# Prediction: unequal capture shifts the curves and splits them

When the gate of a forward-biased gated diode is swept, recombination through interface levels gives a current peak of height $I_{pk}$. The figure shows this height, calculated for a single discrete level in steady state with flat quasi-Fermi levels under the gate, divided by its high-bias law for a midgap level. Here $A$ is the gate area, $N$ the level density per area, $n_i$ the intrinsic density and $E_i$ the intrinsic level. The electron and hole capture coefficients are equal, $c_n=c_p=c$.

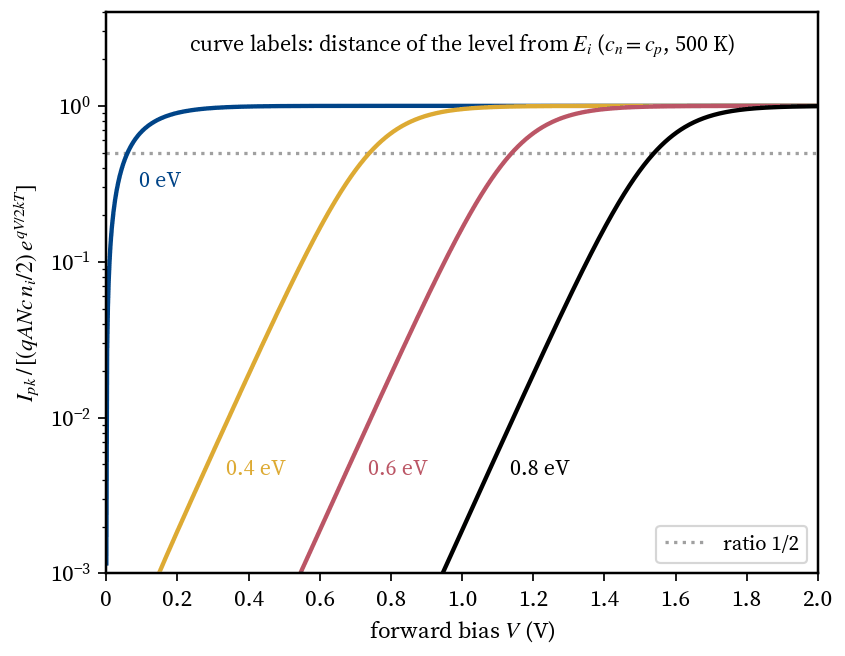

## What one step between curves is worth

Follow the dotted line from yellow to salmon to black. Each 0.2 eV step in level position costs 0.4 V of bias. At 500 K that step multiplies emission to the nearer band by $e^{0.2/0.0431}\approx 100$, and capture, which at the peak grows as $e^{qV/2kT}$, needs the extra 0.4 V to catch up.

Anything else that changes this emission a hundredfold, with capture at the peak unchanged, should therefore move a curve by one step.

## The change: $c_n/c_p=10^4$

Raise $c_n$ by 100 and lower $c_p$ by 100, so that $c=\sqrt{c_nc_p}$ is unchanged. The gate still brings the two capture rates to equality at the peak, at their old value. Detailed balance, however, makes electron emission 100 times faster and hole emission 100 times slower.

**Prediction:** the plateau stays at 1, but levels above and below $E_i$, which now share a curve, separate.

| Level relative to $E_i$ | Predicted curve |
|---|---|
| +0.6 eV | the present black one |
| +0.4 eV | the present salmon one |
| 0 | a new one, crossing the dotted line 0.4 V left of yellow |
| −0.4 eV | nearly the same new one |
| −0.6 eV | the present yellow one |
| −0.8 eV | the present salmon one |

The midgap level reaches half height near 0.34 V instead of 0.06 V. Its curve still shoots up almost vertically near $V=0$, as blue does now, but only to about 0.02; a short sloping flank then carries it towards the plateau. The present blue curve would instead belong to a level about 0.2 eV below $E_i$.

## Using the rule

The peak height depends on the level energy $E$ only through the size of

$$E^*=E-E_i+\frac{kT}{2}\ln\frac{c_n}{c_p}.$$

As long as $|E^*|$ stays at several $kT$, the half-height bias shifts by $2/q$ times the change in $|E^*|$. At 500 K, each decade in $c_n/c_p$ is thus worth 0.10 V, to the right for levels well above $E_i$ and to the left for levels well below.

For a ratio of 100, read the yellow crossing and move it by 0.20 V either way: the two results are the half-height biases for levels 0.4 eV above and below $E_i$. Inverting the ratio exchanges them.